\section*{A local perturbation in a rovibrational band: level shifts, extra lines and the coupling element}

Two series of rotational levels that belong to different vibrational states can approach each other over a limited range of $J$. We derive what a coupling between them does to the positions and intensities of lines, how the coupling element follows from one pair of lines, and how many values of $J$ are strongly affected. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Conventions and premises}

All energies, and the Hamiltonian $H$, are divided by $hc$ and so expressed as wavenumbers. Line positions $\nu$ are vacuum wavenumbers. The angular momentum quantum number is $J$ for an upper level and $J''$ for a lower level, and $M$ labels the projection on a space-fixed axis.

\textbf{P1.} The molecule is isolated and free of external fields, and nuclear-spin interactions are left out. Thus $H$ commutes with rotations in space and with the inversion.

\textbf{P2.} Two series of orthonormal zero-order states, $|1,J,M\rangle$ and $|2,J,M\rangle$, belong to two vibrational states. Each state has a definite parity, and each series has one level at every $J$ considered. The diagonal elements of $H$ are
\begin{equation}\label{eq:terms}
T_1(J)=G_1+B_1J(J+1),\qquad T_2(J)=G_2+B_2J(J+1),
\end{equation}
with $B_1\ne B_2$. The constants $G_i$ contain the vibrational energy and any rotational energy that is independent of $J$.

\textbf{P3.} At equal $J$ and $M$ the two states have the same symmetry, and $H$ has a matrix element between them whose modulus $W>0$ is independent of $J$. There are no matrix elements to states outside the two series.

\textbf{P4.} The lower levels are unperturbed, with term values $F(J'')=B''J''(J''+1)$. The dipole operator connects them with series 1, called bright. Its matrix elements between them and series 2, called dark, are zero.

\textbf{P5.} Absorption takes place by electric dipole transitions in a weak radiation field and an optically thin sample. The $M$ states of a lower level are equally populated, the upper levels are empty, and the lines are resolved.

With $\Delta B=B_1-B_2$ and $d_0=G_1-G_2$, we define the signed zero-order gap and the mean term value:
\begin{equation}\label{eq:gap}
d(J)=T_1-T_2=d_0+\Delta B\,J(J+1),\qquad \bar T(J)=\frac{T_1+T_2}{2}.
\end{equation}
A positive $d$ means that the bright level lies above the dark one.

\subsection*{2. Which levels can mix?}

\begin{quote}
\textbf{Predict.} A bright level with $J=7$ happens to coincide in energy with a dark level with $J=6$. Do they mix?
\end{quote}

Let $Q$ be a Hermitian operator that commutes with $H$, and let $|a\rangle$ and $|b\rangle$ be eigenstates of $Q$ with eigenvalues $q_a$ and $q_b$. Then
\begin{equation}
0=\langle a|[H,Q]|b\rangle=(q_b-q_a)\langle a|H|b\rangle ,
\end{equation}
so the matrix element vanishes if the eigenvalues differ. By P1 we may take for $Q$ the squared angular momentum, its projection or the parity. The two levels in the question therefore do not mix, however close they are.

Together with P3, this splits the problem into $2\times2$ blocks, one for each $J$ and $M$. Since $H$ is a scalar under rotations, the Wigner--Eckart theorem makes the blocks independent of $M$. We drop the labels $J$ and $M$ from the kets and choose the phase of $|2\rangle$ so that the off-diagonal element is real and positive. Each block is then
\begin{equation}\label{eq:block}
H_J=\begin{pmatrix}T_1&W\\W&T_2\end{pmatrix}
=\bar T\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\frac12\begin{pmatrix}d&2W\\2W&-d\end{pmatrix}.
\end{equation}

\subsection*{3. The level shifts}

\begin{quote}
\textbf{Predict.} Does the coupling draw the two levels together or push them apart? What is their separation when $d=0$?
\end{quote}

The energies $E$ are the roots of the secular determinant. Inserting $T_1=\bar T+d/2$ and $T_2=\bar T-d/2$ gives
\begin{equation}
(T_1-E)(T_2-E)-W^2=(E-\bar T)^2-\frac{d^2}{4}-W^2=0 .
\end{equation}
Taking the square root yields the two energies and their splitting $S=E_+-E_-$:
\begin{equation}\label{eq:energies}
E_\pm=\bar T\pm\frac{S}{2},\qquad S=\sqrt{d^2+4W^2}.
\end{equation}
Because $S>|d|$, the levels are pushed apart. Because $S\ge2W$, they cannot coincide, and at $d=0$ their separation is $2W$. Their sum remains $T_1+T_2$, so the upper level rises by as much as the lower one falls.

Call the size of this shift $s$. The zero-order levels lie at $\bar T\pm|d|/2$, and $S^2-d^2=4W^2$, so that
\begin{equation}\label{eq:shift}
s=\frac{S-|d|}{2}=\frac{2W^2}{S+|d|}.
\end{equation}
The last form shows that $s$ equals $W$ at $d=0$ and decreases as $|d|$ grows.

\begin{quote}
\textbf{Predict.} With what power of $|d|$ does the shift fall off when $|d|\gg W$?
\end{quote}

The first form in \eqref{eq:shift} gives $S=|d|+2s$. Putting this into the second form, we find
\begin{equation}\label{eq:product}
s\,(s+|d|)=W^2 .
\end{equation}
For $d\ne0$, the positivity of $s$ implies $s<W^2/|d|$. Inserting this upper bound in the denominator of $s=W^2/(|d|+s)$ gives a lower bound, and together
\begin{equation}\label{eq:bounds}
\frac{W^2/|d|}{1+W^2/d^2}<s<\frac{W^2}{|d|}.
\end{equation}
The ratio of the two bounds tends to one as $W/|d|\to0$. The shift therefore falls off as $W^2/|d|$.

\subsection*{4. The mixed states}

\begin{quote}
\textbf{Predict.} What fraction of the upper eigenstate is bright when $d=0$? What fraction is bright when $d$ is large and positive, or large and negative?
\end{quote}

By \eqref{eq:energies}, the squares of $d/S$ and $2W/S$ add up to one. We can therefore define a mixing angle $\theta$ by
\begin{equation}\label{eq:angle}
\cos2\theta=\frac{d}{S},\qquad \sin2\theta=\frac{2W}{S},\qquad 0<\theta<\frac{\pi}{2},
\end{equation}
where the range follows from $W>0$. The last term of \eqref{eq:block} becomes $S/2$ times a matrix of cosines and sines. The subtraction formulas for sine and cosine give
\begin{equation}
\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}
\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix}
=\begin{pmatrix}\cos(2\theta-\theta)\\ \sin(2\theta-\theta)\end{pmatrix}
=\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix}.
\end{equation}
This vector thus belongs to $E_+$. The block is Hermitian and its eigenvalues differ, so the eigenvector of $E_-$ is orthogonal to it:
\begin{equation}\label{eq:states}
|+\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad
|-\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle .
\end{equation}
The bright fractions $p_\pm=|\langle1|\pm\rangle|^2$ follow from the half-angle formulas:
\begin{equation}\label{eq:fractions}
p_+=\cos^2\theta=\frac12\left(1+\frac dS\right),\qquad
p_-=\sin^2\theta=\frac12\left(1-\frac dS\right).
\end{equation}
At $d=0$ each eigenstate is half bright. For $d/W\to+\infty$ we have $p_+\to1$, and for $d/W\to-\infty$ we have $p_+\to0$. When $d$ passes through zero, the bright character moves from one eigenstate to the other, although the energies $E_+$ and $E_-$ do not meet.

\subsection*{5. The extra lines}

\begin{quote}
\textbf{Predict.} Without the coupling, one line leads from a given lower level to the pair of levels at $J$. How many lines are there with the coupling, and does it create any new line strength?
\end{quote}

By the Wigner--Eckart theorem, the dependence of a dipole matrix element on the projections is a geometrical factor that is the same for both upper states. What remains is the reduced matrix element, which we call $\mu_1$ or $\mu_2$ for the zero-order states and $\mu_\pm$ for the eigenstates. The coefficients in \eqref{eq:states} are real and independent of $M$, so
\begin{equation}\label{eq:moments}
\mu_+=\mu_1\cos\theta+\mu_2\sin\theta,\qquad
\mu_-=-\mu_1\sin\theta+\mu_2\cos\theta .
\end{equation}
By P4, $\mu_2=0$. Both eigenstates nevertheless have a transition moment, and each owes it to its bright component.

Under P5 the golden rule makes the transition rate proportional to $|\mu_\pm|^2$, and each absorbed photon removes an energy proportional to $\nu_\pm$. The integrated absorption coefficients of the two lines that start from one lower level are therefore
\begin{equation}\label{eq:absorption}
A_\pm=C\,\nu_\pm|\mu_\pm|^2,\qquad \nu_\pm=E_\pm(J)-F(J'').
\end{equation}
The factor $C$ contains the population of the lower level, the sum of the geometrical factors and fundamental constants, and it is common to both lines. The lower term value cancels from the difference of the positions, so the observed splitting is $\nu_+-\nu_-=S$.

From here on, intensity means the reduced intensity $I=A/\nu$. With $I_0=C|\mu_1|^2$ for the line in the absence of coupling, \eqref{eq:fractions} and \eqref{eq:moments} give
\begin{equation}\label{eq:intensities}
I_\pm=I_0\,p_\pm=\frac{I_0}{2}\left(1\pm\frac dS\right),\qquad I_++I_-=I_0 .
\end{equation}
There are two lines, and they share the intensity of the original one. For $d\ne0$ we call the stronger the main line and the weaker the extra line.

\begin{quote}
\textbf{Predict.} On which side of the unperturbed position does the main line lie? Which fades faster with growing $|d|$, its displacement or the relative intensity of the extra line?
\end{quote}

For $d>0$ the main line is $\nu_+$, displaced by $E_+-T_1=(S-d)/2=s$. For $d<0$ it is $\nu_-$, displaced by $E_--T_1=-(S+d)/2=-s$. Its displacement is therefore
\begin{equation}\label{eq:sigma}
\sigma=s\,\operatorname{sgn}d .
\end{equation}
The main line moves away from the dark level, and the extra line lies on the opposite side of the unperturbed position. Both change sides when $d$ changes sign.

For the intensity ratio we use $S-|d|=2s$ and $S+|d|=2(s+|d|)$, followed by \eqref{eq:product}:
\begin{equation}\label{eq:ratio}
\frac{I_{\mathrm{extra}}}{I_{\mathrm{main}}}=\frac{S-|d|}{S+|d|}=\frac{s}{s+|d|}=\frac{s^2}{W^2}.
\end{equation}
By \eqref{eq:bounds} this falls off as $W^2/d^2$, one power of $|d|$ faster than the displacement.

\subsection*{6. The coupling element from one pair of lines}

\begin{quote}
\textbf{Predict.} The splitting fixes $d^2+4W^2$ but does not separate $d$ from $W$. Which combination of $I_+$ and $I_-$ isolates $W$ and is free of the unknown $I_0$?
\end{quote}

Multiply the two intensities in \eqref{eq:intensities} and divide by the square of their sum:
\begin{equation}\label{eq:lorentz}
\frac{4I_+I_-}{(I_++I_-)^2}=1-\frac{d^2}{S^2}=\frac{4W^2}{S^2}=\frac{4W^2}{d^2+4W^2}.
\end{equation}
The positive square root gives the coupling element:
\begin{equation}\label{eq:W}
\boxed{\,W=S\,\frac{\sqrt{I_+I_-}}{I_++I_-}=S\,\frac{\sqrt r}{1+r}\,},\qquad r=\frac{I_+}{I_-}.
\end{equation}
The population, the path length and the bright transition moment have all cancelled. The formula is symmetric in the two lines, so it does not matter which is labelled first. It yields the modulus of the matrix element, whose phase we fixed by convention in Section 2.

The difference of the intensities gives the gap, with its sign:
\begin{equation}\label{eq:d}
d=S\,\frac{I_+-I_-}{I_++I_-}=S\,\frac{r-1}{r+1}.
\end{equation}
With the midpoint $\bar\nu=\bar T-F$ of the pair, the positions are $\nu_\pm=\bar\nu\pm S/2$. Their weighted mean is then
\begin{equation}\label{eq:centroid}
\frac{I_+\nu_++I_-\nu_-}{I_++I_-}=\bar\nu+\frac d2=T_1-F ,
\end{equation}
which is the position of the unperturbed bright line. One pair of lines thus supplies $W$, $d$ and $T_1-F$. By \eqref{eq:gap}, the gaps at two values of $J$ then supply $\Delta B$ and $d_0$.

\begin{quote}
\textbf{Predict.} Is $W$ more sensitive to an error in the intensity ratio when the lines are equally strong or when they are very unequal?
\end{quote}

Differentiate the logarithm of \eqref{eq:W} at fixed $S$, and use \eqref{eq:d}:
\begin{equation}\label{eq:sensitivity}
\frac{\partial\ln W}{\partial\ln r}=\frac12-\frac{r}{1+r}=\frac{1-r}{2(1+r)}=-\frac{d}{2S}.
\end{equation}
For equal intensities the first-order error vanishes. For very unequal ones the magnitude of the derivative approaches $1/2$. As an application, suppose that $A_+/A_-$ is used in place of $r$. This adds $\ln(\nu_+/\nu_-)$ to $\ln r$, which is $S/\bar\nu$ to first order. To that order, the relative change in $W$ is $-d/(2\bar\nu)$.

\subsection*{7. Two checks on an assignment}

\begin{quote}
\textbf{Predict.} An upper level is reached by an R line from $J''=J-1$ and by a P line from $J''=J+1$. Does the perturbation alter the difference of their positions?
\end{quote}

By \eqref{eq:absorption} the upper energy cancels, for either eigenstate:
\begin{equation}
\nu_\pm^{R}-\nu_\pm^{P}=F(J+1)-F(J-1)=B''(4J+2).
\end{equation}
The extra lines therefore obey the same combination difference as the main lines. Moreover, $S$ and $r$ depend on the upper block alone. A correctly assigned pair must have the same splitting and the same ratio of reduced intensities in both branches.

\begin{quote}
\textbf{Predict.} If series 2 had a transition moment of its own, would \eqref{eq:W} still return the same value at every $J$?
\end{quote}

For this check, replace the dark-state premise by real moments $\mu_1=\mu\cos\varphi$ and $\mu_2=\mu\sin\varphi$, with $\varphi$ independent of $J$. Equation \eqref{eq:moments} becomes $\mu_+=\mu\cos(\theta-\varphi)$ and $\mu_-=-\mu\sin(\theta-\varphi)$. With \eqref{eq:angle}, the right side of \eqref{eq:W} then takes the apparent value
\begin{equation}
W_{\mathrm{app}}=\frac S2\,|\sin(2\theta-2\varphi)|=\left|W\cos2\varphi-\frac d2\sin2\varphi\right| .
\end{equation}
If both moments are nonzero, then $\sin2\varphi\ne0$. The modulus of a nonconstant linear function of $d$ takes any given value at most twice, and $d$ is strictly monotonic in $J$. Under these premises, equal results at three values of $J$ therefore show that one of the two series is dark. We now return to P4.

\subsection*{8. How many values of $J$ are affected?}

Treat $J$ as a continuous variable, and suppose that $d_0$ and $\Delta B$ have opposite signs. The gap \eqref{eq:gap} then vanishes at one positive value $J_c$, which need not be an integer:
\begin{equation}\label{eq:Jc}
J_c(J_c+1)=-\frac{d_0}{\Delta B},\qquad J_c=-\frac12+\sqrt{\frac14-\frac{d_0}{\Delta B}} .
\end{equation}
Eliminating $d_0$ puts the gap in the form
\begin{equation}\label{eq:factor}
d(J)=\Delta B\,(J-J_c)(J+J_c+1)=\Delta B\left[\left(J+\tfrac12\right)^2-\left(J_c+\tfrac12\right)^2\right].
\end{equation}
Thus $|d|$ grows on both sides of $J_c$, and both the shift and the relative intensity of the extra line decrease. This is the sense in which the perturbation is local.

A width requires a criterion. As a function of $d$, the quantity in \eqref{eq:lorentz} is a Lorentzian that equals one at $d=0$ and one half at $|d|=2W$. We define the crossing region by
\begin{equation}\label{eq:criterion}
|d(J)|\le2W .
\end{equation}
At its edges $S=2\sqrt2\,W$ and $s=(\sqrt2-1)W$. By \eqref{eq:intensities}, the extra line there carries the fraction $(1-1/\sqrt2)/2=0.146$ of the total intensity, and inside the region it carries more.

\begin{quote}
\textbf{Predict.} For fixed $W$ and $\Delta B$, does a crossing at high $J_c$ cover more levels or fewer than one at low $J_c$?
\end{quote}

The slope of $d(J)$ at the crossing is $\Delta B(2J_c+1)$. Replacing $d$ by its tangent there turns \eqref{eq:criterion} into $|J-J_c|\le\delta$, with
\begin{equation}\label{eq:delta}
\boxed{\,\delta=\frac{2W}{|\Delta B|\,(2J_c+1)}\,}.
\end{equation}
The crossing spans about $\delta$ values of $J$ on each side. At high $J_c$ the gap changes more from one level to the next, so the region is narrower.

To find the error of the tangent, put $x=J_c+\tfrac12$ and
\begin{equation}
\eta=\frac{2W}{|\Delta B|\,x^2}=\frac{2\delta}{x}.
\end{equation}
By \eqref{eq:factor}, the upper edge $J_>$ and the lower edge $J_<$ satisfy $(J+\tfrac12)^2=x^2(1\pm\eta)$. We require $|d_0|\ge2W$. Then $x^2(1-\eta)=\tfrac14+(|d_0|-2W)/|\Delta B|$ is at least $\tfrac14$, so that $\eta<1$ and $J_<\ge0$. Taking square roots, subtracting $x$ and rationalising gives
\begin{equation}\label{eq:edges}
J_>-J_c=\frac{2\delta}{1+\sqrt{1+\eta}},\qquad
J_c-J_<=\frac{2\delta}{1+\sqrt{1-\eta}} .
\end{equation}
The region extends less than $\delta$ above the crossing and more than $\delta$ below it. To first order in $\eta$ the two distances are $\delta(1-\eta/4)$ and $\delta(1+\eta/4)$. These corrections cancel in the sum, and the full width is
\begin{equation}
J_>-J_<=x\left(\sqrt{1+\eta}-\sqrt{1-\eta}\right)=2\delta\left[1+\frac{\eta^2}{8}+O(\eta^4)\right].
\end{equation}
The number of integers in the region differs from this width by at most one.

The energies \eqref{eq:energies} rest on P1 to P3, and the intensity formulas \eqref{eq:W} and \eqref{eq:d} need P4 and P5 as well. All three were derived within one block, so they also hold level by level if $W$ depends on $J$. The half-width \eqref{eq:delta} uses in addition a constant $W$, the gap \eqref{eq:gap} with a zero at positive $J_c$, and the leading order in $\eta$.

\subsection*{9. Numerical illustration: a model for the $\nu_1/\nu_5$ region of H$_2$CO}

Consider a model of formaldehyde, H$_2$CO, observed in a process gas by absorption in the $\nu_1/\nu_5$ region at 3.6~$\mu$m. Series 1 stands for the upper levels of one sub-band of a bright fundamental, and series 2 for those of a dark combination state. The model obeys P1 to P5 and has P and R lines. Its six parameters are assumed, so the results belong to the model and are not data on the real molecule:
\begin{center}
\begin{tabular}{lll}
$G_1=2780$ cm$^{-1}$ & $d_0=3.0$ cm$^{-1}$ & $W=0.50$ cm$^{-1}$\\
$B_1=1.19$ cm$^{-1}$ & $B_2=1.21$ cm$^{-1}$ & $B''=1.20$ cm$^{-1}$
\end{tabular}
\end{center}

\begin{quote}
\textbf{Predict.} Locate the crossing, estimate its half-width, and decide whether the main lines below $J_c$ are displaced upward or downward.
\end{quote}

Here $\Delta B=-0.02$ cm$^{-1}$, so the dark series starts below the bright one and overtakes it. Equations \eqref{eq:Jc} and \eqref{eq:delta} give $J_c=11.76$ and $\delta=2.04$. With $\eta=0.333$, the distances \eqref{eq:edges} are 2.25 below the crossing and 1.89 above it. The region runs from 9.51 to 13.65 and contains the four levels $J=10$ to $13$.

The table lists the R lines, for which $J''=J-1$, from \eqref{eq:energies}, \eqref{eq:absorption}, \eqref{eq:intensities} and \eqref{eq:sigma}. The quantities $d$, $\nu_\pm$ and $\sigma$ are in cm$^{-1}$.
\begin{center}
\begin{tabular}{rrrrrr}
$J$ & $d$ & $\nu_-$ & $\nu_+$ & $I_+/I_0$ & $\sigma$\\ \hline
6 & $2.16$ & 2791.710 & 2794.090 & 0.954 & $0.110$\\
9 & $1.20$ & 2799.319 & 2800.881 & 0.884 & $0.181$\\
10 & $0.80$ & 2801.860 & 2803.140 & 0.812 & $0.240$\\
11 & $0.36$ & 2804.369 & 2805.431 & 0.669 & $0.351$\\
12 & $-0.12$ & 2806.796 & 2807.804 & 0.440 & $-0.444$\\
13 & $-0.64$ & 2809.106 & 2810.294 & 0.230 & $-0.274$\\
14 & $-1.20$ & 2811.319 & 2812.881 & 0.116 & $-0.181$\\
18 & $-3.84$ & 2819.716 & 2823.684 & 0.016 & $-0.064$
\end{tabular}
\end{center}
Up to $J=11$ the main line is $\nu_+$ and is displaced upward. From $J=12$ on it is $\nu_-$ and is displaced downward.

How does the main line get from one side of the unperturbed position to the other? The plot shows the displacements $E_\pm-T_1$ of the two lines against a continuous $J$ for $W=0.50$ cm$^{-1}$, $d_0=3.0$ cm$^{-1}$ and $\Delta B=-0.02$ cm$^{-1}$, together with the uncoupled levels and the edges of the crossing region. The uncoupled levels cross at $J_c=11.76$, where the coupled ones remain $2W$ apart, so the main line, always the one nearer to zero, changes sides by passing from the upper curve to the lower one.

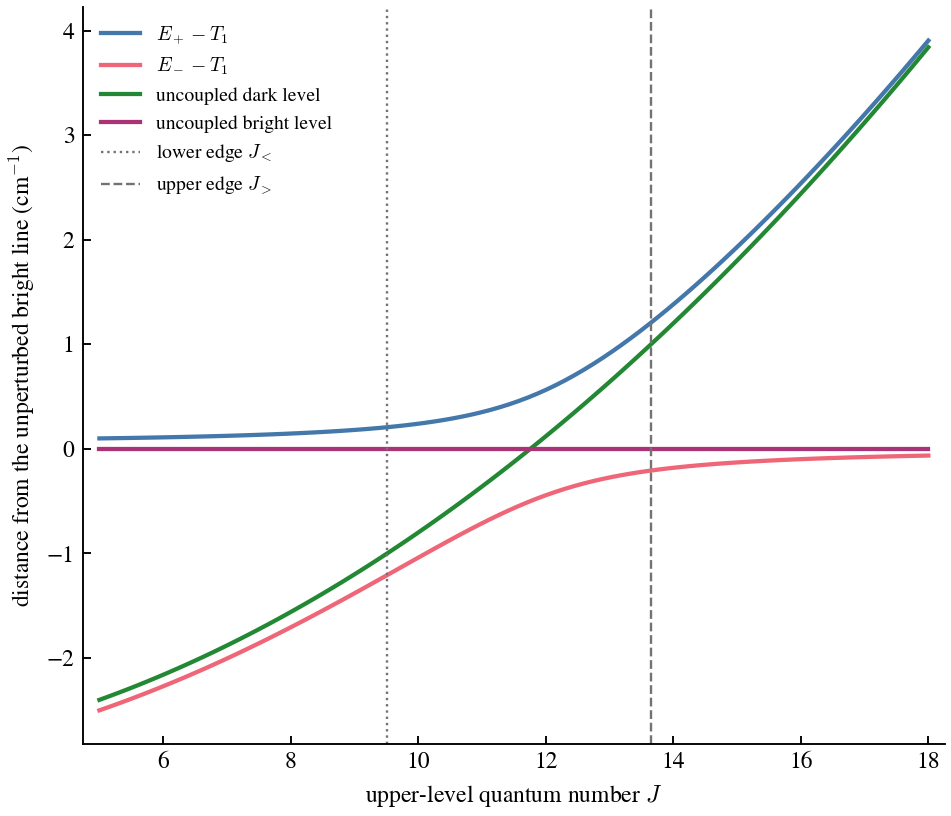

\begin{quote}
\textbf{Predict.} Treat the pair at $J=10$ as an observation, with lines at 2801.8597 and 2803.1403 cm$^{-1}$ and $A_+/A_-=4.3310$. What are $W$, $d$ and the unperturbed line position?
\end{quote}

The splitting is $S=1.2806$ cm$^{-1}$. Multiplying the absorption ratio by $\nu_-/\nu_+$ gives $r=4.3290$. Equation \eqref{eq:d} then yields $d=0.800$ cm$^{-1}$, and \eqref{eq:centroid} places the unperturbed line at 2802.900 cm$^{-1}$. Finally, \eqref{eq:W} gives
\begin{equation}
W=S\,\frac{\sqrt r}{1+r}=0.500\ \mathrm{cm}^{-1},
\end{equation}
which is the coupling element of the model, recovered from two line positions and one intensity ratio.